# Quantum-momentum decoherence in a model of NaI

## Problem

A model NaI molecule (atomic masses 23 and 127 amu, reduced mass $M$) moves along its bond length $R$. Past the crossing, take the non-adiabatic coupling as zero. Assume a flat covalent surface $\varepsilon_1$ and an ionic surface $\varepsilon_2$ of constant slope $F$ = 0.15 eV/Å.

Equally weighted trajectories carry populations $\rho_{11}+\rho_{22}=1$ and forces accumulated over a time $t$, $f_l=-\int_0^t\partial_R\varepsilon_l\,dt'$. Hence $f_1-f_2=Ft$.

**(a)** Find the population rates for this assumed snapshot.

| Trajectory | $R$ (Å) | $\rho_{11}$ | $t$ (fs) |
|---|---|---|---|
| A | 7.4 | 0.3 | 20 |
| B | 7.6 | 0.5 | 30 |
| C | 7.8 | 0.6 | 40 |

**(b)** A separate ensemble of two trajectories starts at $t=0$ with equal momenta, $\rho_{11}=1/2$ and an assumed half-separation $\sigma_0$ = 0.2 Å. When does the outer one reach $\rho_{11}$ = 0.95?

## Solution

**Population equation.** Factorise the wavefunction as $\chi\Phi=\chi_1\phi_1+\chi_2\phi_2$, with orthonormal adiabatic states $\phi_l$ and the electronic factor $\Phi$ normalised at each $R$. The nuclear density is $n=|\chi|^2$, and $\rho_{ll}=|\chi_l|^2/n$. With $p_l=\hbar\,\partial_R\arg\chi_l$, each uncoupled component obeys the continuity equation

$$\partial_t(n\rho_{ll})+\partial_R(n\rho_{ll}p_l/M)=0.$$

Trajectories move at $v=(\rho_{11}p_1+\rho_{22}p_2)/M$, so $\partial_tn+\partial_R(nv)=0$. Using $d/dt=\partial_t+v\,\partial_R$ and $p_1-Mv=\rho_{22}(p_1-p_2)$ gives

$$n\frac{d\rho_{11}}{dt}=-\frac{\partial_R(nw)}{M},\qquad w=\rho_{11}\rho_{22}(p_1-p_2).\tag{1}$$

We adopt two coupled-trajectory approximations: drop $\partial_Rw$, and set $p_l=p_0+f_l$ with a common initial momentum $p_0$. With the quantum momentum $Q=-\hbar\,\partial_Rn/(2n)$,

$$\frac{d\rho_{11}}{dt}=\frac{2Q}{\hbar M}(f_1-f_2)\rho_{11}\rho_{22}.\tag{2}$$

This is a logistic equation: $y=\ln(\rho_{11}/\rho_{22})$ obeys $\dot y=2Q(f_1-f_2)/(\hbar M)$, and the trajectory's electronic state becomes the single adiabatic state $\phi_1$ as $y\to+\infty$ or $\phi_2$ as $y\to-\infty$.

**Fixing the quantum momentum.** Take the linear form belonging to a Gaussian density, $Q=\hbar(R-R_0)/(2\sigma^2)$, with $\sigma^2$ the variance of the trajectory positions. Then

$$\dot\rho_{11}=\frac{(R-R_0)\,w}{M\sigma^2}.\tag{3}$$

For a localised packet, Eq. (1) integrates to zero over $R$: no net population is transferred. Imposing this on the sum of Eq. (3) over trajectories $j$ gives

$$R_0=\frac{\sum_jR_jw_j}{\sum_jw_j},\qquad w_j=\big[\rho_{11}\rho_{22}(f_1-f_2)\big]_j.$$

**(a)** The data give $M$ = 19.5 amu = 2018 eV fs²/Å², $\sigma^2$ = 0.0267 Å² and $R_0$ = **7.651 Å**.

| Trajectory | $w$ (eV fs/Å) | $R-R_0$ (Å) | $\dot\rho_{11}$ (ps⁻¹) |
|---|---|---|---|
| A | 0.630 | −0.251 | −2.93 |
| B | 1.12 | −0.0507 | −1.06 |
| C | 1.44 | 0.149 | 3.99 |

The rates sum to zero: C gains covalent character while A and B gain ionic character. Replacing $R_0$ by the mean position, 7.60 Å, would make the average $\rho_{11}$ drift spuriously at 1.00 ps⁻¹.

**(b)** Zero net transfer keeps the two covalent populations at $\rho$ (outer) and $1-\rho$ (inner). The weights $w_j$ are therefore equal, $R_0$ is the midpoint, and $R-R_0=\pm\sigma$. Equation (3) and half the velocity difference give, with $y$ for the outer trajectory and $2\rho-1=\tanh(y/2)$,

$$\dot y=\frac{Ft}{M\sigma},\qquad\dot\sigma=\frac{Ft}{2M}\tanh\frac y2.$$

Dividing and integrating yields $\sigma=\sigma_0\cosh(y/2)$. The first equation then integrates to

$$2\sigma_0\sinh\frac y2=\frac{Ft^2}{2M}.$$

Thus $y$ grows without bound: the outer trajectory collapses to the covalent state and the inner one to the ionic state. Solving for the time,

$$t=\left[\frac{2M\sigma_0}{F}\,\frac{2\rho-1}{\sqrt{\rho(1-\rho)}}\right]^{1/2}.$$

Here $2M\sigma_0/F$ = 5382 fs², and the second factor is 4.13 at $\rho$ = 0.95. The model reaches this population at $t$ = **149 fs**.

The two covalent populations leave $1/2$ slowly, because the force difference $Ft$ must first accumulate, and then separate as mirror images, the outer trajectory towards the covalent state and the inner one towards the ionic state. The curves show $\rho_{11}(t)$ for $F$ = 0.15 eV/Å and $\sigma_0$ = 0.2 Å, with lines marking where the outer one reaches 0.95. Their sum stays equal to 1, so each trajectory collapses without any net transfer of population.

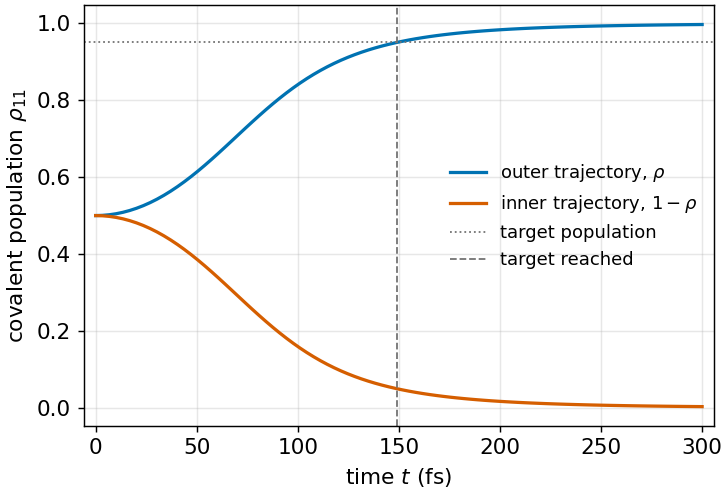

